\section{The polarisability as a second-order coefficient}
\label{sec:def}

One electron moves in the field of a point nucleus of charge $Z>0$ held fixed at the origin. The electron is nonrelativistic and its spin is omitted. In atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$, lengths in $a_0$, energies in $E_h$) the Hamiltonian, its normalised ground state and the ground-state energy are
\begin{equation}
H_0=-\frac12\nabla^2-\frac Zr,\qquad
\psi_0=\sqrt{\frac{Z^3}{\pi}}\,e^{-Zr},\qquad
E_0=-\frac{Z^2}{2}.
\label{eq:ground}
\end{equation}
Two properties of this Coulomb problem are taken as known: $E_0$ is the bottom of the spectrum, and it is nondegenerate.

A static external potential that obeys Laplace's equation near the nucleus and is symmetric about the $z$ axis is a sum of terms proportional to $r^LP_L(\cos\theta)$, where $P_L$ is the Legendre polynomial with $P_L(1)=1$. Take one term, with integer $L\ge1$, and write the potential energy of the electron in it as $\lambda V$:
\begin{equation}
H=H_0+\lambda V,\qquad V=r^LP_L(\cos\theta).
\label{eq:pert}
\end{equation}
Since $V$ vanishes at the origin, the nucleus gains no energy. The orders $L=1,2,3$ are the dipole, quadrupole and octupole, and for the quadrupole $V=(3z^2-r^2)/2$. The Legendre polynomials have the angular averages
\begin{equation}
\int P_L\,\frac{d\Omega}{4\pi}=0\quad(L\ge1),\qquad
\int P_LP_{L'}\,\frac{d\Omega}{4\pi}=\frac{\delta_{LL'}}{2L+1}.
\label{eq:angular}
\end{equation}

Insert the formal series $\psi=\psi_0+\lambda\psi_1+\lambda^2\psi_2+\dots$ and $E=E_0+\lambda E_1+\lambda^2E_2+\dots$ into $H\psi=E\psi$, with the convention $\langle\psi_0|\psi_1\rangle=0$. The first and second powers of $\lambda$ give
\begin{equation}
(H_0-E_0)\psi_1=(E_1-V)\psi_0,\qquad
(H_0-E_0)\psi_2=(E_1-V)\psi_1+E_2\psi_0.
\label{eq:orders}
\end{equation}

\begin{quote}
\textbf{Predict.} Project both equations on $\psi_0$. What is $E_1$, and is $\psi_2$ needed to find $E_2$?
\end{quote}

Both left sides project to zero, because $H_0$ is Hermitian and $(H_0-E_0)\psi_0=0$. Hence $E_1=\langle\psi_0|V|\psi_0\rangle$, which vanishes by \eqref{eq:angular} because $\psi_0$ is spherical. The function $\psi_2$ drops out, leaving
\begin{equation}
(H_0-E_0)\psi_1=-V\psi_0,\qquad E_2=\langle\psi_0|V|\psi_1\rangle.
\label{eq:first}
\end{equation}
The static $2^L$-pole polarisability $\alpha_L$ is defined by writing the second-order shift as $-\frac12\alpha_L\lambda^2$:
\begin{equation}
\alpha_L=-2E_2.
\label{eq:def}
\end{equation}
To first order the induced mean value of $r^LP_L$ is then $2\lambda\langle\psi_0|V|\psi_1\rangle=-\alpha_L\lambda$.

We seek $\psi_1$ among \emph{admissible} functions, meaning real functions $\chi$ for which $\int(1+r^L)\chi^2\,d^3r$ and $\int|\nabla\chi|^2\,d^3r$ are finite.

\begin{quote}
\textbf{Predict.} Before solving anything, rescale the length so that $Z$ leaves the Coulomb term. With what power of $Z$ must $\alpha_L$ vary?
\end{quote}

With $\rho=Zr$ the Hamiltonian becomes
\begin{equation}
H=Z^2\left[-\frac12\nabla_\rho^2-\frac1\rho+\frac{\lambda}{Z^{L+2}}\,\rho^LP_L\right].
\label{eq:scale}
\end{equation}
The second-order energy carries the overall factor $Z^2$ and the square of the reduced coupling $\lambda/Z^{L+2}$. Therefore $\alpha_L$ is proportional to $Z^{-(2L+2)}$, and its dependence on $L$ remains to be found.

\section{First route: solving the first-order equation}
\label{sec:one}

\subsection{Removing the ground state}

The method of Dalgarno and Lewis treats \eqref{eq:first} as an inhomogeneous differential equation. Since $\psi_0$ has no zeros, we may write $\psi_1=F\psi_0$ without loss of generality.

\begin{quote}
\textbf{Predict.} Apply $H_0-E_0$ to the product $F\psi_0$. Does the Coulomb potential appear in the equation for $F$?
\end{quote}

The product rule gives $\nabla^2(F\psi_0)=\psi_0\nabla^2F+2\nabla F\cdot\nabla\psi_0+F\nabla^2\psi_0$. The terms in which $F$ is not differentiated add up to $F(H_0-E_0)\psi_0=0$, and they take the Coulomb potential with them. With $\nabla\psi_0=-Z\hat{\mathbf r}\,\psi_0$, what remains is
\begin{equation}
(H_0-E_0)(F\psi_0)=\left(-\frac12\nabla^2F+Z\frac{\partial F}{\partial r}\right)\psi_0.
\label{eq:product}
\end{equation}
The angular part of the Laplacian multiplies $P_L$ by $-L(L+1)/r^2$. The choice $F=f(r)P_L(\cos\theta)$ therefore reduces \eqref{eq:first} to
\begin{equation}
Df=-r^L,\qquad
D=-\frac12\frac{d^2}{dr^2}-\frac1r\frac{d}{dr}+\frac{L(L+1)}{2r^2}+Z\frac{d}{dr}.
\label{eq:radial}
\end{equation}

\subsection{A solution with two powers}

The right side is a power of $r$, so we examine the action of $D$ on a power:
\begin{equation}
Dr^k=Zk\,r^{k-1}+\frac12\bigl[L(L+1)-k(k+1)\bigr]r^{k-2}.
\label{eq:power}
\end{equation}

\begin{quote}
\textbf{Predict.} If $f$ is a polynomial, what is its highest power? That power leaves an unwanted term, which a lower power must cancel. Where does the chain of corrections stop?
\end{quote}

The first term of \eqref{eq:power} lowers the degree by one, so the highest power must be $k=L+1$. Its second term is proportional to $r^{L-1}$ and can be cancelled by the power $k=L$. For $k=L$ the square bracket vanishes, so the chain stops there:
\begin{equation}
Dr^{L+1}=Z(L+1)\,r^L-(L+1)\,r^{L-1},\qquad Dr^L=ZL\,r^{L-1}.
\label{eq:two}
\end{equation}
Put $f=p\,r^{L+1}+p'\,r^L$. Matching the coefficients of $r^L$ and $r^{L-1}$ in \eqref{eq:radial} requires
\begin{equation}
Z(L+1)\,p=-1,\qquad -(L+1)\,p+ZL\,p'=0.
\end{equation}
Thus $p=-1/[(L+1)Z]$ and $p'=-1/(LZ^2)$, and the response is
\begin{equation}
\psi_1=-\left(\frac{r^L}{LZ^2}+\frac{r^{L+1}}{(L+1)Z}\right)P_L(\cos\theta)\,\psi_0.
\label{eq:psi1}
\end{equation}

\begin{quote}
\textbf{Predict.} The polynomial form was a guess. Could another admissible solution give another polarisability?
\end{quote}

The function \eqref{eq:psi1} is admissible, since it and its gradient are bounded near the origin and decay exponentially. It is orthogonal to $\psi_0$ by \eqref{eq:angular}. The difference of two admissible solutions of \eqref{eq:first} is annihilated by $H_0-E_0$, so nondegeneracy makes it a multiple of $\psi_0$. The convention $\langle\psi_0|\psi_1\rangle=0$ sets that multiple to zero. The solution is therefore unique.

\subsection{The energy}

The radial moments of the ground state follow from Euler's integral:
\begin{equation}
\langle r^k\rangle=4Z^3\int_0^\infty r^{k+2}e^{-2Zr}\,dr=\frac{(k+2)!}{2\,(2Z)^k}.
\label{eq:moments}
\end{equation}

\begin{quote}
\textbf{Predict.} Insert \eqref{eq:psi1} into $E_2=\langle\psi_0|V|\psi_1\rangle$. Which two moments occur, and what factor comes from the angles?
\end{quote}

The factor $r^L$ in $V$ raises the two powers to $2L$ and $2L+1$, and the average of $P_L^2$ supplies $1/(2L+1)$. With \eqref{eq:def},
\begin{equation}
\alpha_L=\frac{2}{2L+1}\left[\frac{\langle r^{2L}\rangle}{LZ^2}+\frac{\langle r^{2L+1}\rangle}{(L+1)Z}\right].
\label{eq:alphamoments}
\end{equation}
Substituting \eqref{eq:moments} and taking out the common factor gives
\begin{equation}
\alpha_L=\frac{(2L+2)!}{(2L+1)\,2^{2L+1}Z^{2L+2}}\left[\frac2L+\frac{2L+3}{L+1}\right].
\end{equation}
Over the denominator $L(L+1)$ the bracket has the numerator $2L^2+5L+2=(2L+1)(L+2)$. The factor $2L+1$ cancels, and $(2L+2)!=2(L+1)(2L+1)!$ removes the factor $L+1$. The result is
\begin{equation}
\boxed{\alpha_L=\frac{(2L+1)!\,(L+2)}{L\,2^{2L}\,Z^{2L+2}}}
\label{eq:result}
\end{equation}
with the power of $Z$ that \eqref{eq:scale} requires.

The higher the multipole, the more steeply its polarisability falls with nuclear charge: on logarithmic axes, \eqref{eq:result} for $L=1,2,3$ gives straight lines against $Z$ with slopes $-(2L+2)$. In atomic units the three values increase with $L$ below $Z=1.83$, where the dipole and quadrupole lines cross. Above $Z=2.96$, where the quadrupole and octupole lines cross, their order is fully reversed.

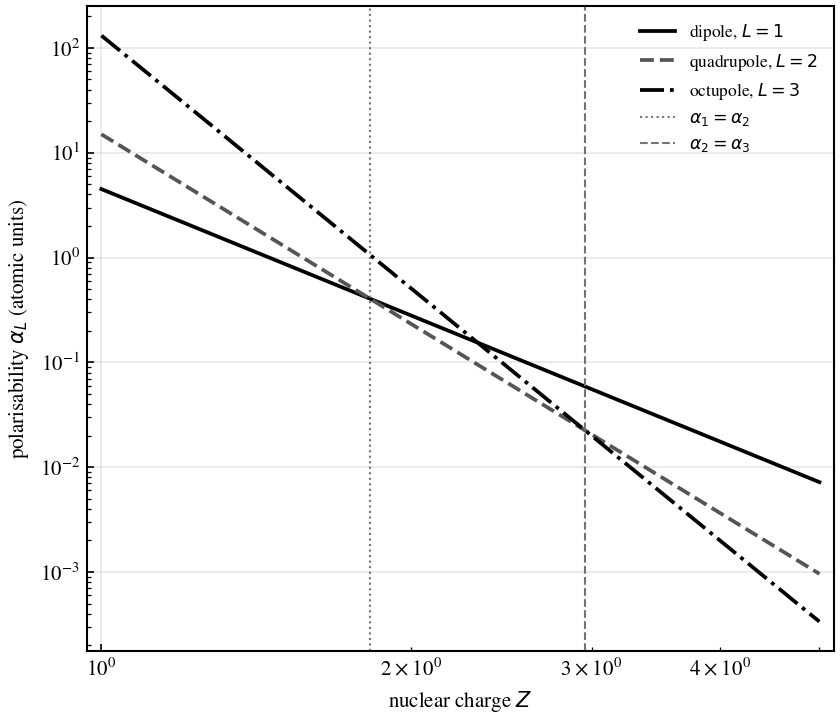

For the quadrupole response of hydrogen, $L=2$ and $Z=1$, the wave function is $\psi_1=-(r^2/2+r^3/3)P_2\psi_0$, and the moments are $\langle r^4\rangle=22.5$ and $\langle r^5\rangle=78.75$. Equation \eqref{eq:alphamoments} gives
\begin{equation}
\alpha_2=\frac25\left(\frac{ 22.5 }{2}+\frac{ 78.75 }{3}\right)=15.
\end{equation}

\section{Second route: minimising the energy}
\label{sec:two}

\subsection{The functional}

This route starts again from Section~\ref{sec:def} and takes no result from Section~\ref{sec:one}. For admissible functions define the symmetric form
\begin{equation}
Q(\chi,\eta)=\int\left[\frac12\nabla\chi\cdot\nabla\eta+\left(\frac{Z^2}{2}-\frac Zr\right)\chi\eta\right]d^3r,
\end{equation}
which is $\langle\chi|H_0-E_0|\eta\rangle$ after an integration by parts. It obeys $Q(\chi,\psi_0)=0$. Because $E_0$ is the bottom of the spectrum, the Rayleigh--Ritz principle gives
\begin{equation}
Q(\chi,\chi)\ge0.
\label{eq:positive}
\end{equation}

\begin{quote}
\textbf{Predict.} Take the trial state $\psi_0+\lambda\chi$ and expand its mean energy in $\lambda$. Which terms make up the coefficient of $\lambda^2$? Does the normalisation contribute?
\end{quote}

Using $\langle\psi_0|V|\psi_0\rangle=0$, the mean energy is
\begin{equation}
\langle H\rangle=E_0+\frac{\lambda^2J[\chi]+\lambda^3\langle\chi|V|\chi\rangle}{1+2\lambda\langle\psi_0|\chi\rangle+\lambda^2\langle\chi|\chi\rangle},
\end{equation}
where $J$ is the Hylleraas functional
\begin{equation}
J[\chi]=Q(\chi,\chi)+2\langle\chi|V|\psi_0\rangle.
\label{eq:J}
\end{equation}
The numerator starts at $\lambda^2$, so the denominator leaves that coefficient unchanged, and the coefficient is $J[\chi]$.

Suppose that $J$ attains its minimum at a function $\chi_*$ orthogonal to $\psi_0$. Its first variation then vanishes: $Q(\eta,\chi_*)+\langle\eta|V|\psi_0\rangle=0$ for every admissible $\eta$. This is the first-order equation \eqref{eq:first} tested against $\eta$, so $\chi_*=\psi_1$. The choice $\eta=\chi_*$ gives $Q(\chi_*,\chi_*)=-E_2$ and hence $J[\chi_*]=E_2$. Consequently
\begin{equation}
\alpha_L=-2\min_\chi J[\chi].
\label{eq:min}
\end{equation}
We now find this minimum, and so prove that it is attained.

\subsection{Reduction to one angular channel}

In terms of the normalised spherical harmonic $Y_{L0}=\sqrt{(2L+1)/4\pi}\,P_L$, the source in \eqref{eq:J} is
\begin{equation}
V\psi_0=\frac{s(r)}{r}\,Y_{L0},\qquad
s(r)=\frac{2Z^{3/2}}{\sqrt{2L+1}}\,r^{L+1}e^{-Zr}.
\label{eq:source}
\end{equation}
Split the trial function as $\chi=u(r)Y_{L0}/r+\chi_\perp$, where $u(0)=0$ and $\chi_\perp$ is orthogonal to $Y_{L0}$ on every sphere about the nucleus.

\begin{quote}
\textbf{Predict.} Can a nonzero $\chi_\perp$ lower $J$?
\end{quote}

It has no overlap with the source, and the spherical operator $H_0$ does not couple it to $Y_{L0}$. Its whole contribution is $Q(\chi_\perp,\chi_\perp)$, which is nonnegative by \eqref{eq:positive}. We may therefore set $\chi_\perp=0$, which also makes $\chi$ orthogonal to $\psi_0$. The functional becomes
\begin{equation}
J=a(u,u)+2\int_0^\infty s\,u\,dr,\qquad a(u,w)=\int_0^\infty u\,Aw\,dr,
\label{eq:Jradial}
\end{equation}
with
\begin{equation}
A=-\frac12\frac{d^2}{dr^2}+\frac{L(L+1)}{2r^2}-\frac Zr+\frac{Z^2}{2}.
\end{equation}
The derivative term in $a(u,w)$ is understood as $\frac12\int u'w'\,dr$. The form $a$ is then $Q$ restricted to this channel, so it is symmetric and nonnegative.

\subsection{Functions that make the form diagonal}

A quadratic form without cross terms can be minimised one coefficient at a time. To find functions that remove the cross terms, put $x=2Zr$ and take out of $u$ its centrifugal power and the exponential of the source. For any smooth $y(x)$, differentiation gives
\begin{equation}
A\bigl[x^{L+1}e^{-x/2}y\bigr]=\frac Zr\,x^{L+1}e^{-x/2}\bigl[-xy''-(2L+2-x)y'+Ly\bigr].
\label{eq:Ay}
\end{equation}

\begin{quote}
\textbf{Predict.} For which polynomials is the last bracket a multiple of $y$? With what weight in $r$ will the resulting functions be orthogonal?
\end{quote}

The associated Laguerre polynomials $\mathcal L_n^{(2L+1)}$, with $n=0,1,2,\dots$, satisfy $xy''+(2L+2-x)y'+ny=0$. For them the bracket equals $(n+L)y$. The resulting Coulomb Sturmian functions obey
\begin{equation}
S_n=x^{L+1}e^{-x/2}\mathcal L_n^{(2L+1)}(x),\qquad AS_n=(n+L)\frac Zr\,S_n.
\label{eq:sturm}
\end{equation}
The Laguerre polynomials are orthogonal with the weight $x^{2L+1}e^{-x}$. Since $dr/r=dx/x$, their orthogonality relation reads
\begin{equation}
\int_0^\infty S_mS_n\,\frac{dr}{r}=N_n\delta_{mn},\qquad N_n=\frac{(n+2L+1)!}{n!},
\label{eq:orth}
\end{equation}
in the normalisation where $\mathcal L_0^{(2L+1)}=1$ and $\mathcal L_1^{(2L+1)}=2L+2-x$. Equations \eqref{eq:sturm} and \eqref{eq:orth} make the form diagonal:
\begin{equation}
a(S_m,S_n)=d_n\delta_{mn},\qquad d_n=Z(n+L)N_n.
\label{eq:diag}
\end{equation}
Every $d_n$ is positive for $L\ge1$. The first two are $d_0=ZL\,(2L+1)!$ and $d_1=Z(L+1)\,(2L+2)!$.

\subsection{The overlaps and the minimum}

\begin{quote}
\textbf{Predict.} The source $s$ is proportional to $S_0$, but the overlaps $b_n=\int_0^\infty sS_n\,dr$ lack the weight $1/r$ of \eqref{eq:orth}. How many of them differ from zero?
\end{quote}

Two do. To restore the weight, write $s\,dr=(rs)\,dr/r$. The function $rs$ is $x^{L+1}e^{-x/2}$ times a multiple of $x$, and $x=(2L+2)\mathcal L_0^{(2L+1)}-\mathcal L_1^{(2L+1)}$. Hence
\begin{equation}
rs=K\bigl[(2L+2)S_0-S_1\bigr],\qquad K=\frac{\sqrt Z}{\sqrt{2L+1}\,(2Z)^{L+1}},
\label{eq:rs}
\end{equation}
and orthogonality yields
\begin{equation}
b_0=K\,(2L+2)!,\qquad b_1=-K\,(2L+2)!,\qquad b_n=0\quad(n\ge2).
\label{eq:b}
\end{equation}

Now take any admissible radial function and write it as $u=c_0S_0+c_1S_1+w$, with $c_n=N_n^{-1}\int_0^\infty uS_n\,dr/r$. By construction the remainder $w$ is orthogonal to $S_0$ and $S_1$ with the weight $1/r$.

\begin{quote}
\textbf{Predict.} In which terms of \eqref{eq:Jradial} does $w$ survive? Is it necessary to know that the $S_n$ form a complete set?
\end{quote}

The cross terms $a(w,S_0)$ and $a(w,S_1)$ vanish by \eqref{eq:sturm}, and $\int sw\,dr$ vanishes by \eqref{eq:rs}. The remainder survives in $a(w,w)$ alone, and since the sign of that term is known, $w$ need not be expanded in any basis. Completing the squares in $d_nc_n^2+2b_nc_n$ gives
\begin{equation}
J=-\frac{b_0^2}{d_0}-\frac{b_1^2}{d_1}+\sum_{n=0}^{1}d_n\left(c_n+\frac{b_n}{d_n}\right)^2+a(w,w).
\label{eq:squares}
\end{equation}
The sum and the last term are nonnegative, and both vanish for $c_n=-b_n/d_n$ and $w=0$. This choice therefore attains the minimum over all admissible functions. By \eqref{eq:min},
\begin{equation}
\alpha_L=\frac{2b_0^2}{d_0}+\frac{2b_1^2}{d_1}
=\frac{2\,(2L+2)!}{(2L+1)(2Z)^{2L+2}}\left[\frac{2L+2}{L}+\frac1{L+1}\right].
\label{eq:twoterms}
\end{equation}
Over the denominator $L(L+1)$ this bracket has the numerator $2(L+1)^2+L=(2L+1)(L+2)$. Therefore
\begin{equation}
\alpha_L=\frac{2\,(2L+2)!\,(L+2)}{L(L+1)(2Z)^{2L+2}}=\frac{(2L+1)!\,(L+2)}{L\,2^{2L}\,Z^{2L+2}},
\end{equation}
in agreement with \eqref{eq:result}.

For the quadrupole response of hydrogen, $d_0=240$, $d_1=2160$ and $b_0^2=b_1^2=1620$. The two terms of \eqref{eq:twoterms} give $\alpha_2=13.5+1.5=15$.

\begin{quote}
\textbf{Predict.} The energies agree. Does the minimising function also reproduce both coefficients of \eqref{eq:psi1}?
\end{quote}

The optimal coefficients are $c_0=-K(2L+2)/(ZL)$ and $c_1=K/[Z(L+1)]$. With $s=2ZK\,x^{L+1}e^{-x/2}$ they give
\begin{equation}
u=-\frac KZ\,x^{L+1}e^{-x/2}\left[\frac2L+\frac{x}{L+1}\right]
=-\left[\frac1{LZ^2}+\frac{r}{(L+1)Z}\right]s.
\end{equation}
Multiplying by $Y_{L0}/r$ turns $s$ into $V\psi_0$, and the product is \eqref{eq:psi1}.

\section{Values for hydrogen}

For $Z=1$, equation \eqref{eq:result} gives $\alpha_1=9/2$, $\alpha_2=15$ and $\alpha_3=525/4$. The table lists, in atomic units, the two terms of \eqref{eq:twoterms} for hydrogen, their sum, and the polarisability of Li$^{2+}$, for which $Z=3$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$L$ & $2b_0^2/d_0$ & $2b_1^2/d_1$ & $\alpha_L$(H) & $\alpha_L$(Li$^{2+}$)\\
\hline
1 & $4.00$ & $0.50$ & $4.50$ & $0.0556$\\
2 & $13.50$ & $1.50$ & $15.00$ & $0.0206$\\
3 & $120.00$ & $11.25$ & $131.25$ & $0.0200$\\
\hline
\end{tabular}
\end{center}

To restore SI units, let the electrostatic potential be $-g\,r^LP_L$, so that $\lambda=eg\,a_0^L/E_h$. The second-order shift is then $-\frac12\alpha_L^{\rm SI}g^2$, with
\begin{equation}
\alpha_L^{\rm SI}=\frac{e^2a_0^{2L}}{E_h}\,\alpha_L=4\pi\varepsilon_0\,a_0^{2L+1}\alpha_L.
\end{equation}
For hydrogen, $\alpha_2^{\rm SI}/(4\pi\varepsilon_0)=15\,a_0^5=0.622$~\AA$^5$.

As an application in atomic units, fix a point charge $q$ on the positive $z$ axis at a distance $R$ from a hydrogen nucleus. For $r<R$ the electron's potential energy in its field is $-q\sum_{L\ge0}r^LP_L/R^{L+1}$. The term $L=0$ cancels the energy $q/R$ of the nucleus. Define a model by keeping the terms $L=1,2,3$, with couplings $\lambda_L=-q/R^{L+1}$, and using them throughout space.

\begin{quote}
\textbf{Predict.} Do different multipoles interfere in second order? With what power of $R$ does the quadrupole term fall?
\end{quote}

The first-order equation is linear, so the responses add. Each response carries its own $P_L$, and the cross terms in the energy vanish by \eqref{eq:angular}. The shift of order $q^2$ is
\begin{equation}
\Delta E^{(2)}=-\frac{q^2}{2}\left(\frac{\alpha_1}{R^4}+\frac{\alpha_2}{R^6}+\frac{\alpha_3}{R^8}\right).
\end{equation}
The quadrupole term falls as $R^{-6}$, and its ratio to the dipole term is $10/(3R^2)$. For $q=1$ and $R=10$ the model's dipole, quadrupole and octupole terms are $-6.12$, $-0.204$ and $-0.0179$~meV.

\section{What each route assumes}

\subsection{Premises of both routes}

Both derivations use one nonrelativistic, spinless electron, a fixed point nucleus, the ground state \eqref{eq:ground}, and a static perturbation of the form \eqref{eq:pert} throughout space. Both seek the response among admissible functions, and both define $\alpha_L$ as a coefficient in a formal series.

\begin{quote}
\textbf{Predict.} Could $\alpha_L$ have been defined instead from the lowest energy of $H$ at finite $\lambda$?
\end{quote}

It could not. By \eqref{eq:angular}, $P_L$ takes both signs, so for any $\lambda\ne0$ there is a direction in which $\lambda V$ decreases without limit. Moving a wave packet of fixed shape and bounded extent outward in that direction leaves its kinetic energy unchanged and sends its mean energy to $-\infty$. Thus $H$ has no lowest energy. The second route avoids this by expanding in $\lambda$ first and minimising the coefficient $J$ afterwards. Neither route assumes that the series converges.

Both routes also require $L\ge1$. For $L=0$ the perturbation is the constant $V=1$, so $E_1=1$ and $E_2=0$, and the premise $E_1=0$ behind \eqref{eq:first} is false. The factor $1/L$ in \eqref{eq:result} enters the first route through $Dr^L=ZL\,r^{L-1}$ and the second through $d_0=ZL\,(2L+1)!$, both of which vanish at $L=0$.

\subsection{Premises of the first route}

The substitution $\psi_1=F\psi_0$ rests on the absence of zeros in $\psi_0$. The solution with two powers rests on two further facts: the logarithmic derivative of $\psi_0$ is the constant $-Z$, and $r^LP_L$ obeys Laplace's equation, which makes the bracket in \eqref{eq:power} vanish at $k=L$. The polynomial form is not a premise, because substitution verifies it and the nondegeneracy of $E_0$ makes the solution unique. The inequality \eqref{eq:positive} is not used, and neither is any excited state.

\subsection{Premises of the second route}

The second route needs $E_0$ to be the bottom of the spectrum. The resulting inequality \eqref{eq:positive} disposes of both $\chi_\perp$ and $w$, and makes the stationary value a minimum. The route also uses the differential equation and the orthogonality of the Laguerre polynomials, but not their completeness. The sum has two terms because the $S_n$ share the exponential of $\psi_0$, so that the polynomial in $rs$ is of first degree.

\begin{quote}
\textbf{Predict.} Suppose the response is known imperfectly. What does each route then say about $\alpha_L$?
\end{quote}

By \eqref{eq:min}, every admissible trial function gives a lower bound, $\alpha_L\ge-2J[\chi]$. Keeping $S_0$ alone with its optimal coefficient gives the first term of \eqref{eq:twoterms}, which is the fraction $2(L+1)^2/[(2L+1)(L+2)]$ of $\alpha_L$, or $9/10$ for the quadrupole. The expression $-2\langle\psi_0|V|\chi\rangle$ of the first route gives no such bound. For $\chi=(1+\epsilon)\psi_1$, the relations $\langle\psi_0|V|\psi_1\rangle=E_2$ and $Q(\psi_1,\psi_1)=-E_2$ yield
\begin{equation}
-2\langle\psi_0|V|\chi\rangle=(1+\epsilon)\,\alpha_L,\qquad
-2J[\chi]=(1-\epsilon^2)\,\alpha_L.
\end{equation}
The first expression has an error linear in $\epsilon$ and of either sign, while the second has an error quadratic in $\epsilon$ and does not exceed $\alpha_L$.